# Energy-balance upper bound on melt depth

A laser pulse can melt no more material than its absorbed energy can heat to the melting point and turn into liquid. This section derives the resulting bound on the melt depth. It then tests the bound on a model with one film node and one heat reservoir, in which every joule can be followed in closed form.

## The general statement

**Conventions.** All energies are per unit area of the irradiated surface. The absorbed fluence $F_{\rm abs}$ is the energy that enters the material during the whole pulse, after reflection has been subtracted. The melt depth $d$ is the thickness of original solid that is liquid at a given time, and $\rho$ is the density of that solid. The specific heat $c$ of the solid is constant, $L$ is the latent heat per unit mass, and $\theta_m=T_m-T_0$ is the rise from the starting temperature to the melting point.

**Premises.**

1. Heating is uniform along the surface, so the problem is one-dimensional.
2. Everything starts at $T_0<T_m$, with the film solid.
3. No mass is removed, and no heat is released by crystallization of an amorphous phase or by a reaction.
4. The laser is the sole heat source; heat can otherwise only leave the film.
5. At the time considered, the liquid is nowhere colder than $T_m$, and the remaining solid is nowhere colder than $T_0$.

To turn a layer of thickness $d$ from solid at $T_0$ into liquid at $T_m$ takes $\rho(c\theta_m+L)d$. The energy absorbed up to the time considered is at most $F_{\rm abs}$, so

$$
F_{\rm abs}\;\ge\;\rho(c\theta_m+L)\,d+Q_{\rm liq}+Q_{\rm sol}+Q_{\rm out}.
$$

Here $Q_{\rm liq}$ is the heat that raises the liquid above $T_m$, $Q_{\rm sol}$ is the heat stored in the unmelted part of the film, and $Q_{\rm out}$ is the heat that has left the film. By premises 4 and 5 none of the three is negative. Dropping them gives

$$
d\;\le\;d_E\equiv\frac{F_{\rm abs}}{\rho\,[\,c(T_m-T_0)+L\,]}.
$$

A film of thickness $h$ adds a geometric limit, so for melting within the film

$$
d\le\min(h,\,d_E).
$$

## The smallest model

Consider a model semiconductor film on an insulating substrate. The film is a single node: heat spreads through it so fast that its temperature is uniform. The substrate is a reservoir held at $T_0$, which draws the heat flux $G\theta$ from the film, where $\theta=T-T_0$ and $G$ is a thermal conductance per area. The pulse delivers a constant absorbed flux $q=F_{\rm abs}/\tau$ for a time $\tau$, all of it into the film. The liquid forms one layer at the irradiated surface.

With the heat capacity per area $C=\rho c h$, the solid film obeys

$$
C\dot\theta=q-G\theta,\qquad \theta(0)=0,
$$

with the solution

$$
\theta(t)=\frac{q}{G}\left(1-e^{-Gt/C}\right).
$$

Melting begins when $\theta=\theta_m$, which gives the onset time

$$
t_m=-\frac{C}{G}\ln\!\left(1-\frac{G\theta_m}{q}\right).
$$

This time exists if $q>G\theta_m$, and melting takes place if also $t_m<\tau$. While solid and liquid coexist, the film stays at $T_m$. The flux that is not lost to the substrate then supplies latent heat:

$$
\rho L\,\dot d=q-G\theta_m .
$$

The right side is positive during the pulse. After the pulse it becomes $-G\theta_m$, and the film refreezes. The depth is therefore greatest at $t=\tau$:

$$
d=\frac{(q-G\theta_m)(\tau-t_m)}{\rho L},
$$

as long as this expression does not exceed $h$. If it does, the film has melted through before the end of the pulse, and $d=h$.

## Where the energy goes

The heat passed to the substrate up to $t=\tau$ is $Q_s=\int_0^\tau G\theta\,dt$. Integrating the heating equation from $0$ to $t_m$ gives the first part, and the plateau at $T_m$ gives the second:

$$
Q_s=\left(qt_m-C\theta_m\right)+G\theta_m(\tau-t_m).
$$

Adding $\rho Ld$ from the depth formula yields $F_{\rm abs}=C\theta_m+\rho Ld+Q_s$. Splitting $C\theta_m=\rho c\theta_m h$ into its molten and solid parts gives

$$
F_{\rm abs}=\rho(c\theta_m+L)\,d+\rho c\theta_m(h-d)+Q_s .
$$

This is the general balance with $Q_{\rm liq}=0$, $Q_{\rm sol}=\rho c\theta_m(h-d)$ and $Q_{\rm out}=Q_s$. The distance of the model from the bound follows at once:

$$
d_E-d=\frac{\rho c\theta_m(h-d)+Q_s}{\rho(c\theta_m+L)}\ge 0 .
$$

**The bound can be reached.** The distance vanishes when the whole film is liquid at $T_m$ and no heat has left it. For $G\to0$ the onset time tends to $C\theta_m/q$, and the depth tends to

$$
d\to\frac{F_{\rm abs}-C\theta_m}{\rho L}.
$$

At the fluence $F_1=\rho(c\theta_m+L)h$ this equals $h$, and $d_E$ equals $h$ too. Under the stated premises, no smaller bound of the form constant times $F_{\rm abs}$ can therefore hold.

## Numbers

The film is 100 nm thick, starts at 300 K and absorbs 0.15 J/cm². The model parameters are assumed:

- melting point $T_m$ = 1700 K
- density $\rho$ = 2300 kg/m³
- specific heat $c$ = 1000 J/(kg K)
- latent heat $L$ = 1.8 × 10⁶ J/kg
- conductance $G$ = 7 × 10⁶ W/(m² K)

The energy bound is $d_E$ = 204 nm. It exceeds the film thickness, so the limit on $d$ is $h$. Melting the whole film without loss or overheating would take $F_1$ = 0.0736 J/cm², which is less than the absorbed fluence. The energy balance thus permits complete melting. Whether it happens depends on the heat lost during the pulse.

For a pulse of 100 ns, melting begins at 34.8 ns and reaches $d$ = 81.9 nm. The next table repeats the calculation for two longer pulses with the same absorbed fluence. The last three columns are the terms of the energy balance, and in each row they add up to $F_{\rm abs}$.

| $\tau$ (ns) | $t_m$ (ns) | $d$ (nm) | molten layer (J/cm²) | remaining solid (J/cm²) | substrate (J/cm²) |
|---|---|---|---|---|---|
| 100 | 34.8 | 81.9 | 0.0603 | 0.00583 | 0.0839 |
| 120 | 50.4 | 45.4 | 0.0334 | 0.0176 | 0.0990 |
| 140 | 80.9 | 13.1 | 0.00961 | 0.0280 | 0.112 |

The bound $d_E$ is the same in all three rows, because it contains neither $\tau$ nor $G$. If the substrate heat is known, it can be kept in the balance instead of being dropped. This gives the sharper bound

$$
d\le\frac{F_{\rm abs}-Q_s}{\rho(c\theta_m+L)},
$$

which is 89.8 nm for the first row. The remaining difference from the depth in the table is due to the heat in the unmelted part of the film.

## How loss to the substrate reduces the depth

Define two pure numbers, $\eta=G\tau/C$ and $r=C\theta_m/F_{\rm abs}$. Then $G\theta_m/q=r\eta$, and the depth formula becomes

$$
d=\frac{F_{\rm abs}}{\rho L}\,(1-r\eta)\left[1+\frac{\ln(1-r\eta)}{\eta}\right].
$$

At fixed fluence, conductance and pulse length enter through their product alone. The film temperature follows the heating curve until it meets $\theta_m$ and then stays there, so it is the smaller of the two. With $\sigma=t/\tau$,

$$
Q_s=F_{\rm abs}\int_0^1\min\!\left(r\eta,\;1-e^{-\eta\sigma}\right)d\sigma .
$$

For $\sigma>0$ both entries grow with $\eta$, hence $Q_s$ grows. Since $\rho Ld=F_{\rm abs}-C\theta_m-Q_s$, the depth falls. In this model, a better-conducting substrate or a longer pulse makes a partial melt shallower.

Two pulse lengths mark the limits of partial melting:

- **Complete melting.** Setting $d=h$ in the depth formula and solving numerically gives $\tau$ = 90.5 ns. Shorter pulses melt the film through.
- **No melting.** The film just reaches $T_m$ at the end of the pulse when $1-e^{-\eta}=r\eta$. For $r<1$ the nonzero solution is

$$
\eta_c=\frac1r+W_0\!\left(-\frac{e^{-1/r}}{r}\right),
$$

where $W_0$ is the principal branch of the Lambert function. It corresponds to $\tau$ = 152 ns. Longer pulses of the same fluence melt nothing, although $d_E$ still exceeds the film thickness.

The bound is thus a necessary condition for a given melt depth. It does not guarantee that depth.

The energy bound $d_E$ stays constant as the pulse lengthens, whereas the melt depth $d$ of the model falls from the full film thickness to zero. Both are plotted against $\tau$ for a film of 100 nm, with the absorbed fluence fixed at 0.15 J/cm² and the conductance at 7 × 10⁶ W/(m² K). Partial melting is confined to the interval between the two vertical lines, and the depth lies below $d_E$ throughout.

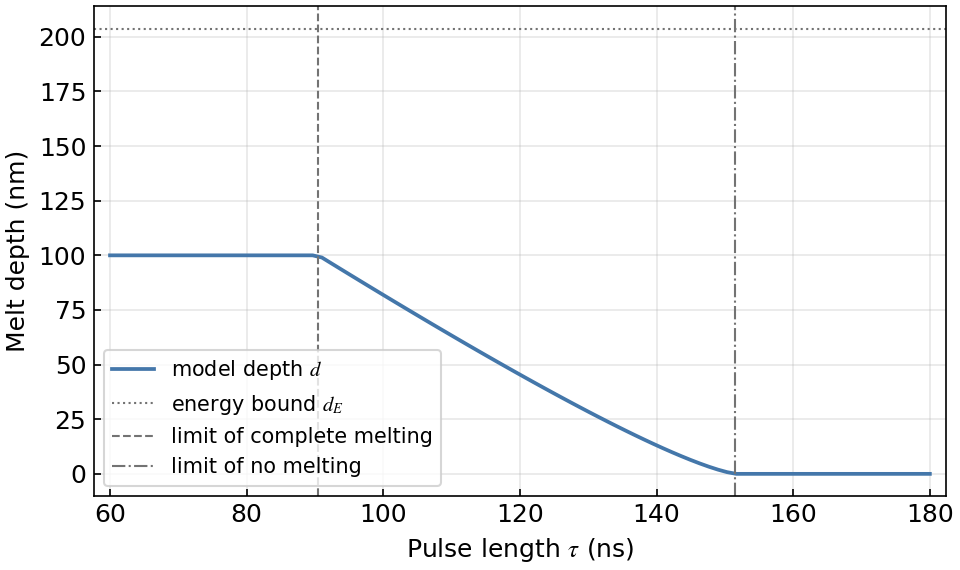

## Conduction inside the film

Loss to the substrate must be distinguished from the spreading of heat within the film. Divide the film into two equal cells, insulate it from the substrate, and deposit the fluence $F_1$ instantaneously in the upper cell. Let the model exclude vaporization.

Without exchange between the cells, the upper one is liquid and overheated, while the lower one stays at $T_0$. The depth is $h/2$. The upper cell needs $F_1/2$ to become liquid at $T_m$, so it holds a surplus of $F_1/2$.

With exchange, heat flows downward. The lower cell needs $F_1/2$ to become liquid at $T_m$, which is precisely the surplus that the upper cell can give before it starts to freeze. The depth therefore approaches $h$, twice its former value.

Conduction within the film has here increased the melt depth by using up the overheating of the liquid. The bound holds in both cases, since $d_E=h$ at this fluence. What the energy balance establishes is that heat in the solid, heat in the substrate and overheating of the liquid each keep $d$ below $d_E$. It does not imply that every increase in conduction lowers $d$.